\section*{Neutral atoms at a surface: comments on the shifts and the force}

\paragraph{``The surface level moves to keep the atom neutral.''}
An atom in the top layer has fewer neighbours than a bulk atom, so its local band is narrower. For rectangular bands centred on the same on-site energy, with the Fermi level inside the wider one, the narrower band holds a different number of electrons at the same Fermi level unless it is half full. Local charge neutrality removes this difference by a shift of the atom's on-site energies, and a core level that feels the same potential moves with them. Two things need proof: that the shifts are the Lagrange multipliers of the neutrality constraint, and that they leave no explicit trace in the force.

\paragraph{``Let $H$ be the tight-binding Hamiltonian.''}
The orbitals $|i\alpha\rangle$ are orthonormal; $i$ labels the atom, $\alpha$ the orbital. Let $P_i=\sum_\alpha|i\alpha\rangle\langle i\alpha|$, and write
\begin{equation}
H=h(X)+\sum_i\Delta_iP_i .
\label{H}
\end{equation}
Here $X$ is any atomic coordinate. The on-site blocks of $h$ are diagonal, with constant energies $e_{i\alpha}$; the intersite blocks $H_{ij}(X)$ depend on position and not on $\Delta$. The density matrix $\rho$ includes both spins, $q_i={\rm Tr}\,\rho P_i$ counts electrons, and a positive $\Delta_i$ raises the levels of atom $i$. The reference atom has occupations $n_{i\alpha}$ with $\sum_\alpha n_{i\alpha}=q_{i0}$, and the electron number is $N=\sum_iq_{i0}$.

\paragraph{``Bond energy plus promotion energy.''}
In the block notation, with a trace over orbitals understood,
\begin{equation}
E_{\rm bond}=\sum_{i\ne j}\rho_{ji}H_{ij},\qquad
E_{\rm prom}=\sum_{i\alpha}(\rho_{i\alpha,i\alpha}-n_{i\alpha})\,e_{i\alpha}.
\label{defs}
\end{equation}
The diagonal and off-diagonal parts of ${\rm Tr}\,\rho h$ are all that occurs here, so for every $\rho$
\begin{equation}
E_{\rm bond}+E_{\rm prom}={\rm Tr}\,\rho h-E_{\rm at},\qquad
E_{\rm at}=\sum_{i\alpha}n_{i\alpha}e_{i\alpha}.
\label{key}
\end{equation}
$E_{\rm at}$ does not depend on $X$. With $E_{\rm band}={\rm Tr}\,\rho H$, equation (\ref{H}) gives ${\rm Tr}\,\rho h=E_{\rm band}-\sum_i\Delta_iq_i$, and at neutrality $q_i$ may be replaced by $q_{i0}$. The claim to be proved is
\begin{equation}
\frac{d}{dX}\left(E_{\rm bond}+E_{\rm prom}\right)=\sum_{i\ne j}\rho_{ji}\frac{\partial H_{ij}}{\partial X},
\label{claim}
\end{equation}
where the left side is a total derivative along neutral states. The force is minus this expression. A pair repulsion in the total energy adds minus its own gradient.

\section*{First derivation: a concave function of the shifts}

\paragraph{``Introduce a multiplier for each atom.''}
Let the electrons have temperature $T$, with $\tau=k_BT>0$, and chemical potential $\mu$. Put $v_i=\Delta_i-\mu$ and $K=h+\sum_iv_iP_i$. The grand potential is
\begin{equation}
\Omega(v,X)=-2\tau\,{\rm Tr}\ln\left(1+e^{-K/\tau}\right),\qquad
\rho=2\left(1+e^{K/\tau}\right)^{-1}.
\label{omega}
\end{equation}
Define
\begin{equation}
G(v,X)=\Omega(v,X)-\sum_iv_iq_{i0}.
\label{G}
\end{equation}
Since $N=\sum_iq_{i0}$, this equals $\Omega+\mu N-\sum_i\Delta_iq_{i0}$. At the $\mu$ that gives $N$ electrons, $\Omega+\mu N$ is the free energy $E_{\rm band}-TS$. Thus $G$ is the thermal form of $E_{\rm band}-\sum_i\Delta_iq_{i0}$.

\paragraph{``Stationarity restores neutrality.''}
For a smooth function $g$, cyclicity of the trace gives $d\,{\rm Tr}\,g(K)={\rm Tr}\,g'(K)\,dK$. With $g(x)=-2\tau\ln(1+e^{-x/\tau})$ one has $g'(x)=2/(1+e^{x/\tau})$, so $g'(K)=\rho$ and
\begin{equation}
\frac{\partial G}{\partial v_i}=q_i-q_{i0},\qquad
\frac{\partial G}{\partial X}={\rm Tr}\,\rho\frac{\partial h}{\partial X}.
\label{grad}
\end{equation}
The first set vanishes exactly when every atom is neutral.

\paragraph{``The multipliers exist and are unique.''}
Let $f(\epsilon)=1/(1+e^{\epsilon/\tau})$, and let $|m\rangle$ be the eigenvectors of $K$ with eigenvalues $\epsilon_m$. The divided-difference formula for the derivative of a matrix function gives
\begin{equation}
\chi_{ij}=\frac{\partial q_i}{\partial v_j}=2\sum_{mn}F_{mn}\langle m|P_i|n\rangle\langle n|P_j|m\rangle,
\qquad F_{mn}=\frac{f(\epsilon_m)-f(\epsilon_n)}{\epsilon_m-\epsilon_n},
\label{chi}
\end{equation}
with $F_{mn}=f'(\epsilon_m)$ for equal energies. Every $F_{mn}$ is negative because $f$ falls strictly. For real numbers $x_i$ and $Y=\sum_ix_iP_i$,
\begin{equation}
\sum_{ij}x_i\chi_{ij}x_j=2\sum_{mn}F_{mn}|\langle m|Y|n\rangle|^2<0\quad\hbox{unless } Y=0 .
\label{neg}
\end{equation}
So $G$ is strictly concave in $v$ and has at most one stationary point, a maximum.

It has one if $0<q_{i0}<2M_i$, where $M_i$ is the number of orbitals on atom $i$. Along a ray $v=sx$ with $s\to\infty$, the eigenvalues of $K$ stay within a bounded distance of the numbers $sx_i$, each taken $M_i$ times. Hence
\begin{equation}
\frac{G}{s}\to-\sum_{x_i>0}x_iq_{i0}-\sum_{x_i<0}|x_i|(2M_i-q_{i0})<0 .
\end{equation}
A finite concave function that falls to $-\infty$ along every ray attains its maximum. Because $\chi$ is invertible, the implicit function theorem makes the solution $v^*(X)$ differentiable wherever $h(X)$ is continuously differentiable.

\paragraph{``$\Delta=-\chi^{-1}\delta q$, up to a constant.''}
Start with $\Delta=0$, with $\mu$ chosen to give $N$ electrons, and let $\delta q_i=q_i-q_{i0}$ there. To first order neutrality asks for $\delta q+\chi\,\delta v=0$, so
\begin{equation}
\delta v=-\chi^{-1}\delta q,\qquad \Delta=-\chi^{-1}\delta q+c\,u,\qquad u=(1,1,\dots,1).
\label{linear}
\end{equation}
The constant is $c=\delta\mu$: a common shift of all levels and of $\mu$ changes no $v_i$. The inverse in (\ref{linear}) belongs to the response at fixed $\mu$. At fixed $N$ the chemical potential follows by $\delta\mu=u^T\chi\Delta/(u^T\chi u)$, and the response becomes
\begin{equation}
\chi^N=\chi-\frac{\chi u\,u^T\chi}{u^T\chi u},\qquad \chi^Nu=0 .
\label{chin}
\end{equation}
This matrix has no inverse. Yet $u^T\delta q=0$, so inserting (\ref{linear}) gives $\chi^N\Delta=-\delta q$ for every $c$. Both readings of $\chi$ therefore lead to the same differences $\Delta_i-\Delta_j$.

\paragraph{``The force follows from stationarity.''}
First find the value of $G$ at its maximum. For one spin state of energy $x$ and occupation $f$, the entropy is $-k_B[f\ln f+(1-f)\ln(1-f)]$. From $\ln(1-f)-\ln f=x/\tau$ and $1-f=1/(1+e^{-x/\tau})$,
\begin{equation}
fx+\tau[f\ln f+(1-f)\ln(1-f)]=-\tau\ln(1+e^{-x/\tau}).
\label{entropy}
\end{equation}
Summed over states and spins this reads $\Omega={\rm Tr}\,\rho K-TS$. Therefore
\begin{equation}
G={\rm Tr}\,\rho h-TS+\sum_iv_i(q_i-q_{i0}),
\end{equation}
and at $v^*$ the last sum is zero. By (\ref{key}), $G(v^*,X)=E_{\rm bond}+E_{\rm prom}-TS+E_{\rm at}$. The chain rule with (\ref{grad}) gives
\begin{equation}
\frac{d}{dX}\left(E_{\rm bond}+E_{\rm prom}-TS\right)
={\rm Tr}\,\rho\frac{\partial h}{\partial X}+\sum_i(q_i-q_{i0})\frac{dv^*_i}{dX}
=\sum_{i\ne j}\rho_{ji}\frac{\partial H_{ij}}{\partial X}.
\label{forceA}
\end{equation}
At $\tau>0$ the entropy term belongs on the left. Where the levels at the neutral point stay separated by a gap around $\mu$ as $\tau\to0$, the occupations tend to 0 or 1, $TS$ vanishes, and the energy on the left becomes that of (\ref{claim}).

\section*{Second derivation: the algebra of the occupied projector}

\paragraph{``The change of the density matrix drops out.''}
Now take $T=0$ and fixed even $N$. Let $\Pi$ project on the $N/2$ lowest eigenvectors of $H$, with a gap above them; then $\rho=2\Pi$, and $\Pi$ is differentiable. Put $Q=1-\Pi$. Differentiating $\Pi^2=\Pi$ gives $d\Pi=\Pi\,d\Pi+d\Pi\,\Pi$. Multiplication by $\Pi$ on both sides yields $\Pi\,d\Pi\,\Pi=2\,\Pi\,d\Pi\,\Pi$, and multiplication by $Q$ on both sides makes the right side zero. So
\begin{equation}
\Pi\,d\Pi\,\Pi=0,\qquad Q\,d\Pi\,Q=0 .
\label{blocks}
\end{equation}
As $H$ commutes with $\Pi$, it equals $\Pi H\Pi+QHQ$, and hence
\begin{equation}
{\rm Tr}\,H\,d\rho=0 .
\label{trace}
\end{equation}
The argument used $d\Pi$ as any first-order change that keeps $\Pi$ a projector, whether or not $H$ causes it.

\paragraph{``Why the shifts are multipliers.''}
Insert $h=H-\sum_i\Delta_iP_i$. At fixed $X$,
\begin{equation}
d\,{\rm Tr}\,\rho h={\rm Tr}\,H\,d\rho-\sum_i\Delta_i\,dq_i=-\sum_i\Delta_i\,dq_i .
\label{mult}
\end{equation}
Among projectors with given site charges, ${\rm Tr}\,\rho h$ is therefore stationary, and $-\Delta_i$ is the price of an electron moved to atom $i$. Because $\sum_idq_i=0$, a constant added to all $\Delta_i$ alters nothing. Likewise $dE_{\rm band}={\rm Tr}\,\rho\,dH=\sum_iq_i\,d\Delta_i$ at fixed $X$, so the derivative of $E_{\rm band}-\sum_i\Delta_iq_{i0}$ with respect to $\Delta_i$ is $q_i-q_{i0}$.

\paragraph{``The response matrix at fixed electron number.''}
Let $m$ label occupied and $a$ empty eigenvectors. The derivative of $[H,\Pi]=0$, taken between $\langle a|$ and $|m\rangle$, is
\begin{equation}
\langle a|dH|m\rangle+(\epsilon_a-\epsilon_m)\langle a|d\Pi|m\rangle=0 .
\end{equation}
With $dH=\sum_jP_j\,d\Delta_j$ and $dq_i=2\,{\rm Tr}\,P_i\,d\Pi$ this gives
\begin{equation}
\chi^N_{ij}=-4\,{\rm Re}\sum_{m,a}\frac{\langle m|P_i|a\rangle\langle a|P_j|m\rangle}{\epsilon_a-\epsilon_m}.
\label{sos}
\end{equation}
For $Y=\sum_ix_iP_i$ the quadratic form is $-4\sum_{m,a}|\langle a|Y|m\rangle|^2/(\epsilon_a-\epsilon_m)$. It vanishes if and only if $QY\Pi=0$, which for Hermitian $Y$ means $[Y,\Pi]=0$, or $(x_i-x_j)\Pi_{ij}=0$ for all pairs. If nonzero blocks $\Pi_{ij}$ link all atoms into one network, all $x_i$ are equal. Then $\chi^N$ has $u$ as its one null vector, and $\chi^N\Delta=-\delta q$ has a solution that is unique up to a constant. If the network falls into separate parts, each part has a constant of its own.

\paragraph{``The same expression as in the band model.''}
Now let $X$ vary and let the shifts respond. From (\ref{key}) and (\ref{trace}),
\begin{equation}
\frac{d}{dX}(E_{\rm bond}+E_{\rm prom})=\sum_{i\ne j}\rho_{ji}\frac{\partial H_{ij}}{\partial X}-\sum_i\Delta_i\frac{dq_i}{dX}.
\label{forceB}
\end{equation}
Neutrality along the path means $dq_i/dX=0$, and (\ref{claim}) follows. The path exists near a neutral point: the shifts must obey
\begin{equation}
\sum_j\chi^N_{ij}\frac{d\Delta_j}{dX}=-\left(\frac{\partial q_i}{\partial X}\right)_{\Delta},
\end{equation}
whose right side sums to zero at fixed $N$, so it is solvable on a linked network.

In the band model the on-site energies are constants, and (\ref{trace}) gives $dE_{\rm band}/dX=\sum_{i\ne j}\rho_{ji}\,\partial H_{ij}/\partial X$ at once. The two models share the expression. They do not share $\rho$, which in one case belongs to $h$ and in the other to $h+\sum_i\Delta_iP_i$.

\section*{What each route assumes}

Both routes assume orthonormal orbitals, constant $e_{i\alpha}$, one rigid shift per atom, and intersite elements that do not depend on the shifts.

The first route assumes thermal occupations with $\tau>0$ and $0<q_{i0}<2M_i$. It needs no gap and no linked network, and it yields existence and uniqueness of the neutral state. Its force is the derivative of a free energy; the step to $T=0$ adds the premise of a gap.

The second route assumes $T=0$, a gap, and a neutral state to start from. The linked network serves to make the shifts unique up to one constant. It uses no maximum principle and no entropy, and it shows what remains, the last sum in (\ref{forceB}), when the charges are not held.

\section*{Two worked comments}

\paragraph{``Check it on a row of four atoms.''}
Take a model row with one orbital and one electron per atom and $e_i=0$. The elements are $H_{12}=H_{34}=-t_1$, $H_{23}=-t_2$ and $H_{13}=H_{24}=-t'$, with $t_1,t_2>0$ and $0<t'<t_1$. The end atoms carry the shift $\Delta$. Even and odd combinations of mirror-related orbitals give two blocks,
\begin{equation}
\left(\begin{array}{cc}\Delta&-g_\pm\\-g_\pm&\mp t_2\end{array}\right),\qquad g_\pm=t_1\pm t' .
\end{equation}
With the lower level of each block doubly occupied, the two end atoms together hold
\begin{equation}
q_{\rm end}=2-\frac{\Delta+t_2}{\sqrt{(\Delta+t_2)^2+4g_+^2}}-\frac{\Delta-t_2}{\sqrt{(\Delta-t_2)^2+4g_-^2}} .
\label{qend}
\end{equation}
Neutrality, $q_{\rm end}=2$, requires $(\Delta+t_2)/g_+=(t_2-\Delta)/g_-$, so
\begin{equation}
\Delta=\frac{t_2t'}{t_1}.
\end{equation}
Put $s=\sqrt{t_2^2+4t_1^2}$. The square roots in (\ref{qend}) become $sg_\pm/t_1$. The upper even level lies $s-t_2>0$ above the lower odd one, and the upper odd level lies $s+t_2$ above the lower even one, so the two lowest levels are indeed the filled ones. The density matrix has $\rho_{ii}=1$ and
\begin{equation}
\rho_{12}=\rho_{34}=\frac{2t_1}{s},\quad \rho_{23}=\frac{t_2}{s},\quad \rho_{14}=-\frac{t_2}{s},\quad \rho_{13}=\rho_{24}=0 ,
\end{equation}
and the energy is $E_{\rm bond}=-2s$, with $E_{\rm prom}=0$. Its derivatives are $-8t_1/s=-4\rho_{12}$, $-2t_2/s=-2\rho_{23}$ and $0=-4\rho_{13}$ with respect to $t_1$, $t_2$ and $t'$, as (\ref{claim}) demands. The shift depends on $t'$, and the energy does not.

For assumed ratios $t_2/t_1=0.8$ and $t'/t_1=0.3$ the shift is $0.240\,t_1$. Without it the end atoms hold an excess of $0.202$ electrons in all, and the linear formula, with the response to a joint shift of both ends, gives $0.252\,t_1$. The band model with $\Delta=0$ has $\rho_{13}=0.0438$, hence a force through $t'$ that the neutral model lacks.

The linear formula is compared with the exact neutral shift as $t'/t_1$ varies, with $t_2/t_1=0.8$ held fixed. The two agree closely for small $t'$, but the linear formula increasingly overestimates the shift as $t'$ grows.

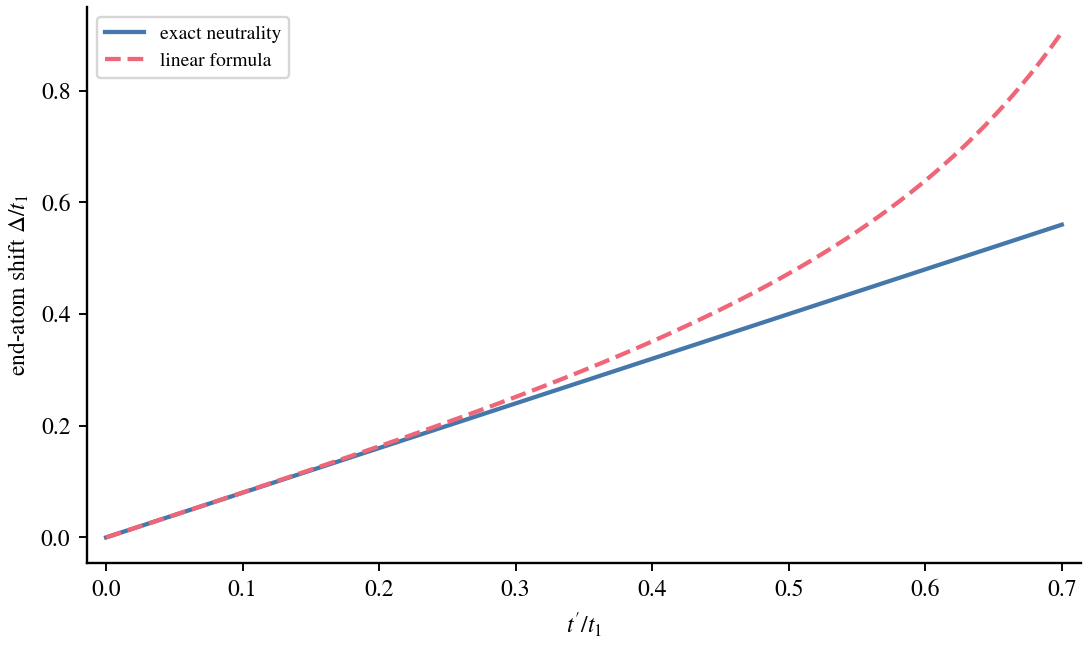

\paragraph{``Band narrowing shifts the surface core level.''}
Consider a model body-centred cubic metal for a contact, cut at an ideal (100) plane. It has five degenerate $d$ orbitals per atom and nearest-neighbour hopping. An atom has four nearest neighbours in the layer above and four in the layer below, so the coordination is $Z_b=8$ in the bulk and $Z_s=4$ in the top layer; the second layer keeps 8. The second moment of the local band about its on-site energy, averaged over the $d$ orbitals, is a sum of squared hopping elements over neighbours and thus proportional to $Z$. Assume a rectangular local density of states of width $W$. Its second moment is $W^2/12$, hence
\begin{equation}
W_s=W_b\sqrt{Z_s/Z_b}.
\end{equation}
For $N_d$ electrons per atom and $\phi=N_d/10$, neutrality places the Fermi level at $E_F=\epsilon_i+(\phi-\frac12)W_i$ in both bulk and surface. The difference of the two conditions is
\begin{equation}
\Delta_s=\epsilon_s-\epsilon_b=\left(\phi-\tfrac12\right)(W_b-W_s).
\label{scls}
\end{equation}
Assume further that the core level moves rigidly with the on-site energy and that the remaining electrons do not relax around the core hole. The core binding energy, counted from $E_F$, then changes by $-\Delta_s$ from bulk to surface. Below half filling the surface core level is bound more strongly, above half filling less.

With assumed values $W_b=10$ eV and $N_d=4$, the surface width is $7.07$ eV and $\Delta_s=-0.293$ eV; the binding energy shifts by $0.293$ eV. Without the shift the surface atom would have a charge error $\delta q_s=-0.414$ electrons. In this model $q_s$ depends on its own level alone, with $\chi_s=-10/W_s$, and $-\delta q_s/\chi_s$ reproduces (\ref{scls}).

\paragraph{``Subtract the shift before taking the force.''}
The bond energy of the surface atom is the integral of $E-\epsilon_s$ over its filled states,
\begin{equation}
E_{{\rm bond},s}=-5\phi(1-\phi)W_s ,
\end{equation}
here $-8.49$ eV. Scale all hopping elements by a factor $\lambda$. The widths and $\Delta_s$ scale with $\lambda$ while the occupations stay fixed, so the derivative of the atom's bond energy at $\lambda=1$ is $E_{{\rm bond},s}$ itself. The bare band energy of the atom, measured from $\epsilon_b$, is $N_d\Delta_s+E_{{\rm bond},s}$. Its derivative contains the extra term $N_d\Delta_s=-1.17$ eV, which the subtraction of $\Delta_sq_{s0}$ removes.